Dear colleague,

Water dissolved in a uniformly charged wall of thickness $L$, with both faces kept dry from $t=0$, leaves each face at the rate
\begin{equation}
q(t)=\frac{4c_0D}{L}\sum_{n=0}^{\infty}\exp\!\left[-\frac{(2n+1)^2\pi^2Dt}{L^2}\right].
\label{result}
\end{equation}
Here $c_0$ is the initial concentration and $D$ the diffusion coefficient. I derive this series below, then its early and late forms with bounds on their errors, and apply it to a wafer support.

\section*{Premises and conventions}

The wall fills $0<x<L$. Its concentration $c(x,t)$ is an amount of water per volume of wall. The rate $q$ is an amount per time and per area of one face, counted positive when water leaves the wall. I assume the following.

\begin{enumerate}
\item The concentration depends on depth $x$ and time $t$ alone, and no water leaves through the edges.
\item The flux in the direction of increasing $x$ obeys Fick's law, $J=-D\,\partial c/\partial x$, with a constant $D>0$.
\item Water is neither created, consumed nor trapped inside the wall.
\item At the start $c(x,0)=c_0$ for $0<x<L$.
\item For $t>0$ both faces are held at zero: $c(0,t)=c(L,t)=0$.
\end{enumerate}

The fifth premise makes diffusion through the wall the step that sets the rate: water that reaches a face leaves at once, and none returns.

\section*{From the balance to a scaled equation}

Take any layer $a<x<b$ inside the wall. By the third premise its content changes through the flux at its two boundaries:
\begin{equation}
\frac{d}{dt}\int_a^b c\,dx=J(a,t)-J(b,t)=-\int_a^b\frac{\partial J}{\partial x}\,dx .
\end{equation}
Since $a$ and $b$ are arbitrary, the integrands agree at each depth. Inserting Fick's law with constant $D$ gives
\begin{equation}
\frac{\partial c}{\partial t}=D\,\frac{\partial^2c}{\partial x^2}.
\label{diffusion}
\end{equation}

Now measure depth in units of $L$, time in units of $L^2/D$ and concentration in units of $c_0$:
\begin{equation}
\xi=\frac{x}{L},\qquad \tau=\frac{Dt}{L^2},\qquad u(\xi,\tau)=\frac{c(x,t)}{c_0}.
\end{equation}
The time derivative in \eqref{diffusion} becomes $(c_0D/L^2)\,\partial u/\partial\tau$, and the right side becomes $(c_0D/L^2)\,\partial^2u/\partial\xi^2$. The common factor cancels, which leaves
\begin{equation}
\frac{\partial u}{\partial\tau}=\frac{\partial^2u}{\partial\xi^2},\qquad u(0,\tau)=u(1,\tau)=0,\qquad u(\xi,0)=1 .
\label{scaled}
\end{equation}
No parameter remains in this problem. Walls of different thickness and diffusivity therefore share one function $u$, and $\tau$ tells how far the drying has gone.

\section*{The decaying modes}

I look for real products $u=X(\xi)\,\Theta(\tau)$ that satisfy the equation and the face conditions. Substituting and dividing by $X\Theta$ gives
\begin{equation}
\frac{\Theta'(\tau)}{\Theta(\tau)}=\frac{X''(\xi)}{X(\xi)}=-\lambda .
\end{equation}
The first ratio depends on $\tau$ and the second on $\xi$, so both equal a constant, called $-\lambda$. To find its sign, multiply $X''=-\lambda X$ by $X$ and integrate by parts. The boundary terms vanish because $X(0)=X(1)=0$, and
\begin{equation}
\lambda\int_0^1X^2\,d\xi=\int_0^1(X')^2\,d\xi .
\end{equation}
The right side is positive: if it were zero, $X$ would be constant, and the face conditions would make it zero throughout. Hence $\lambda>0$, and I write $\lambda=\kappa^2$ with $\kappa>0$.

The general solution is $X=A\sin\kappa\xi+B\cos\kappa\xi$. The condition at $\xi=0$ gives $B=0$, and the condition at $\xi=1$ gives $\sin\kappa=0$, so $\kappa=m\pi$ with $m=1,2,3,\dots$. The time factor follows from $\Theta'=-m^2\pi^2\Theta$. The modes are
\begin{equation}
\sin(m\pi\xi)\,e^{-m^2\pi^2\tau},\qquad m=1,2,3,\dots
\end{equation}

\section*{Fitting the uniform charge}

The equation is linear, so I add the modes with coefficients $b_m$ chosen to reproduce the initial state. The sine functions obey
\begin{equation}
\int_0^1\sin(m\pi\xi)\sin(m'\pi\xi)\,d\xi=\tfrac12\,\delta_{mm'} .
\end{equation}
Projecting the initial value 1 onto mode $m$ therefore gives
\begin{equation}
b_m=2\int_0^1\sin(m\pi\xi)\,d\xi=\frac{2\,[1-(-1)^m]}{m\pi}.
\end{equation}
For even $m$ the coefficient is zero. For odd $m=2n+1$ it is $4/[(2n+1)\pi]$. Thus
\begin{equation}
u(\xi,\tau)=\sum_{n=0}^{\infty}\frac{4}{(2n+1)\pi}\,\sin[(2n+1)\pi\xi]\;e^{-(2n+1)^2\pi^2\tau}.
\label{profile}
\end{equation}

Three points have to be settled before this series can be used.

\textit{It satisfies the equation.} For $\tau\ge\tau_0>0$, each term and each of its derivatives is bounded by a power of $2n+1$ times $e^{-(2n+1)^2\pi^2\tau_0}$. These bounds have a finite sum, so by the Weierstrass test the series and its differentiated forms converge uniformly. Differentiation term by term is then allowed, and each term satisfies \eqref{scaled} with its face conditions.

\textit{It starts from the uniform charge.} The sine functions are complete for square-integrable functions on the interval, so Parseval's theorem gives
\begin{equation}
\int_0^1(u-1)^2\,d\xi=\frac12\sum_{m=1}^{\infty}b_m^2\left(1-e^{-m^2\pi^2\tau}\right)^2 .
\end{equation}
Each term tends to zero as $\tau\to0$ and stays below $b_m^2$, whose sum is finite. The whole sum therefore tends to zero. The initial condition is met in the mean-square sense, which accommodates the jump between $c_0$ inside and zero at the faces.

\textit{There is no second solution.} Let $w$ be the difference of two solutions that are smooth for $\tau>0$ and start in this sense from the same state. It vanishes at the faces, so integration by parts yields
\begin{equation}
\frac{d}{d\tau}\int_0^1w^2\,d\xi=2\int_0^1w\,\frac{\partial^2w}{\partial\xi^2}\,d\xi=-2\int_0^1\left(\frac{\partial w}{\partial\xi}\right)^2d\xi\le0 .
\end{equation}
The integral of $w^2$ starts from zero, cannot grow and cannot be negative. Hence $w=0$.

\section*{The rate at a face}

At $x=0$ the outward direction is that of decreasing $x$, so the outward flux is $-J(0,t)$:
\begin{equation}
q=D\left.\frac{\partial c}{\partial x}\right|_{x=0}=\frac{c_0D}{L}\left.\frac{\partial u}{\partial\xi}\right|_{\xi=0}.
\end{equation}
Differentiating $\sin[(2n+1)\pi\xi]$ at $\xi=0$ produces the factor $(2n+1)\pi$, which cancels the denominator in \eqref{profile}. Each mode contributes $4e^{-(2n+1)^2\pi^2\tau}$, and the sum is \eqref{result}.

At $x=L$ the outward flux is $+J(L,t)=-D\,\partial c/\partial x$. There the derivative of the sine is $(2n+1)\pi\cos[(2n+1)\pi]=-(2n+1)\pi$. The two minus signs cancel, and the second face releases water at the same rate.

The water budget fixes the prefactor independently. Integrating \eqref{profile} over the wall, with $\int_0^1\sin[(2n+1)\pi\xi]\,d\xi=2/[(2n+1)\pi]$, gives the remaining amount per area of wall,
\begin{equation}
N(t)=c_0L\,\frac{8}{\pi^2}\sum_{n=0}^{\infty}\frac{e^{-(2n+1)^2\pi^2Dt/L^2}}{(2n+1)^2}.
\label{content}
\end{equation}
Its time derivative is
\begin{equation}
\frac{dN}{dt}=-\frac{8c_0D}{L}\sum_{n=0}^{\infty}e^{-(2n+1)^2\pi^2Dt/L^2}=-2q(t),
\end{equation}
as two equal faces require. Since $\sum_{n\ge0}(2n+1)^{-2}=\pi^2/8$, the content starts at $c_0L$. Over all time each face releases $c_0L/2$, half of the charge.

\section*{Early times: the other face is not yet felt}

At small $\tau$ many terms of \eqref{result} contribute. Poisson's summation formula turns the sum into one whose first term dominates there. For a smooth, rapidly decreasing function $f$ it reads
\begin{equation}
\sum_{n=-\infty}^{\infty}f(n)=\sum_{k=-\infty}^{\infty}\int_{-\infty}^{\infty}f(y)\,e^{-2\pi iky}\,dy .
\end{equation}
I take $f(y)=e^{-(2y+1)^2\pi^2\tau}$, a Gaussian, which meets the condition. With $v=2y+1$, so that $dy=dv/2$ and $e^{-2\pi iky}=(-1)^ke^{-i\pi kv}$, the integral becomes
\begin{equation}
\frac{(-1)^k}{2}\int_{-\infty}^{\infty}e^{-\pi^2\tau v^2-i\pi kv}\,dv=\frac{(-1)^k}{2\sqrt{\pi\tau}}\,e^{-k^2/(4\tau)} .
\end{equation}
The last step is the Gaussian integral $\int e^{-av^2-ibv}dv=\sqrt{\pi/a}\;e^{-b^2/(4a)}$ with $a=\pi^2\tau$ and $b=\pi k$.

The left side of Poisson's formula runs over positive and negative $n$. Replacing $n$ by $-1-n$ changes $2n+1$ into its negative and leaves the square unchanged. The sum over $n\ge0$ is therefore half of the full sum. The terms with $k$ and $-k$ are equal, and so
\begin{equation}
\sum_{n=0}^{\infty}e^{-(2n+1)^2\pi^2\tau}=\frac{1}{4\sqrt{\pi\tau}}\left[1+2\sum_{k=1}^{\infty}(-1)^ke^{-k^2/(4\tau)}\right].
\end{equation}
Multiplying by $4c_0D/L$ and using $\sqrt\tau=\sqrt{Dt}/L$, I obtain a second form of the same rate:
\begin{equation}
q(t)=c_0\sqrt{\frac{D}{\pi t}}\left[1+2\sum_{k=1}^{\infty}(-1)^k\exp\!\left(-\frac{k^2L^2}{4Dt}\right)\right].
\label{images}
\end{equation}
As $t\to0$ the bracket tends to 1, which leaves the early law
\begin{equation}
q_{\rm early}(t)=c_0\sqrt{\frac{D}{\pi t}} .
\label{early}
\end{equation}

The thickness has dropped out, and a half-space shows why. The profile $c_0\,\mathrm{erf}[x/(2\sqrt{Dt})]$ satisfies \eqref{diffusion}, vanishes at $x=0$ and starts from $c_0$ at each $x>0$. Its slope at the face is $c_0/\sqrt{\pi Dt}$, and $D$ times this slope is \eqref{early}. The exponentials in \eqref{images} thus carry the effect of the second face.

The series in \eqref{images} alternates in sign and its terms decrease in size. Its sum therefore lies between its first term and zero, and
\begin{equation}
0<1-\frac{q}{q_{\rm early}}<2\,e^{-L^2/(4Dt)} .
\label{earlybound}
\end{equation}
The early law lies above the true rate at every $t>0$, by a fraction that this bound controls.

\section*{Late times: one mode survives}

At large $\tau$ I return to \eqref{result} and factor out the term with $n=0$:
\begin{equation}
q(t)=q_{\rm late}(t)\left[1+\sum_{n=1}^{\infty}e^{-4n(n+1)\pi^2\tau}\right],\qquad q_{\rm late}(t)=\frac{4c_0D}{L}\,e^{-\pi^2Dt/L^2} .
\label{late}
\end{equation}
The exponent follows from $(2n+1)^2-1=4n(n+1)$. The sequence $4n(n+1)$ begins 8, 24, 48, and its steps $8(n+1)$ are at least 16. A geometric series therefore bounds the correction:
\begin{equation}
0<\frac{q}{q_{\rm late}}-1\le\frac{e^{-8\pi^2\tau}}{1-e^{-16\pi^2\tau}} .
\label{latebound}
\end{equation}
The bound tends to zero as $\tau\to\infty$, so the rate approaches a single exponential with time constant
\begin{equation}
t_1=\frac{L^2}{\pi^2D}.
\end{equation}

\section*{Where to change from one law to the other}

The two bounds enclose the true rate at every $t>0$:
\begin{equation}
q_{\rm late}(t)<q(t)<q_{\rm early}(t).
\end{equation}
The two limiting curves therefore never cross, and a search for their intersection would fail. They do have a point of closest approach. Their ratio is
\begin{equation}
\frac{q_{\rm late}}{q_{\rm early}}=4\sqrt{\pi\tau}\;e^{-\pi^2\tau},
\end{equation}
and its logarithm has the derivative $1/(2\tau)-\pi^2$. This is positive before $\tau=1/(2\pi^2)$ and negative after it. The ratio is thus largest at
\begin{equation}
t_*=\frac{L^2}{2\pi^2D}=\frac{t_1}{2},\qquad \left.\frac{q_{\rm late}}{q_{\rm early}}\right|_{t_*}=\frac{4}{\sqrt{2\pi e}}=0.968.
\end{equation}

This suggests a simple rule: use \eqref{early} up to $t_*$ and \eqref{late} without its correction afterwards. The bound in \eqref{earlybound} grows with time, so its largest value on the early side is reached at $t_*$ and equals $2e^{-\pi^2/2}$. The bound in \eqref{latebound} falls with time, so its largest value on the late side is also reached at $t_*$ and equals $e^{-4}/(1-e^{-8})$. The rule overestimates the rate by less than 1.44\% of the early law before $t_*$. After $t_*$ it underestimates the rate by at most 1.83\% of the late law.

The full rate \eqref{result} stays close to the early law up to $t_*$ and to the single exponential afterwards, while each law lies well off the rate far on the other side of $t_*$. The figure shows all three in units of $c_0D/L$ against $Dt/L^2$, so the curves hold for any $L$, $D$ and $c_0$. The vertical line marks the change of law at $Dt_*/L^2=0.0507$.

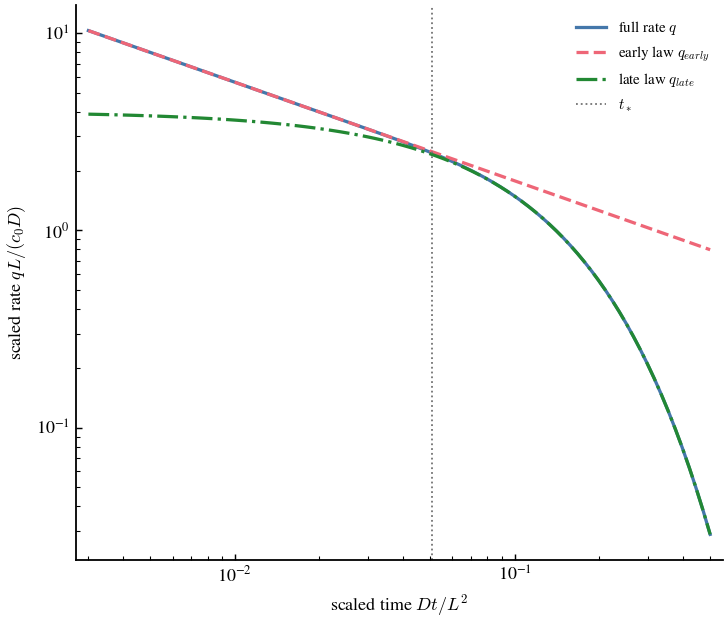

Your rate curve then yields both unknowns of the wall under the stated premises. At late times, a plot of $\ln q$ against $t$ approaches the slope $-\pi^2D/L^2$. With $L$ known, this gives $D$ without an absolute calibration of the rate, because a constant factor in $q$ does not change the slope. At early times, $q\sqrt{\pi t}$ approaches $c_0\sqrt D$. With $D$ in hand and the rate calibrated, this gives $c_0$.

\section*{Illustration: a wafer support}

Consider a model of a PEEK wafer support: a slab with $L=5$~mm, charged uniformly with water and placed in vacuum. I assume $D=5~\mu\mathrm{m}^2\,\mathrm{s}^{-1}$ and $c_0=100~\mathrm{mol\,m^{-3}}$. The numbers below belong to this model and not to a measured grade of PEEK.

The late time constant is $t_1=5.86$ days, and the change of law falls at $t_*=2.93$ days. The table lists the rate per face from \eqref{result}, summed from $n=0$ to $n=40$, beside the two limiting laws. All rates are in $\mathrm{nmol\,m^{-2}\,s^{-1}}$.

\begin{center}
\begin{tabular}{ccccc}
$t$ (days) & $Dt/L^2$ & $q$ & $q_{\rm early}$ & $q_{\rm late}$\\
\hline
0.25 & 0.0043 & 858 & 858 & 383\\
1 & 0.0173 & 429 & 429 & 337\\
10 & 0.1728 & 72.7 & 136 & 72.7\\
30 & 0.5184 & 2.40 & 78.4 & 2.40
\end{tabular}
\end{center}

The first two times lie before $t_*$, where the early law applies, and the last two lie after it, where the single exponential applies. Extending the early law to 30 days would overestimate the rate by a factor of 32.7.

To express the last rate as a gas load, let each face have the area $A=500~\mathrm{cm}^2$ and treat the released water as an ideal gas at $T=300$~K. Both faces together release the amount $2qA$ per time, and the ideal gas law converts this to the throughput
\begin{equation}
Q=2qA\,R\,T,
\end{equation}
where $R$ is the gas constant. After 30 days the model support delivers $Q=0.598~\mu\mathrm{Pa\,m^3\,s^{-1}}$, and by \eqref{content} it still holds 0.486\% of its initial water.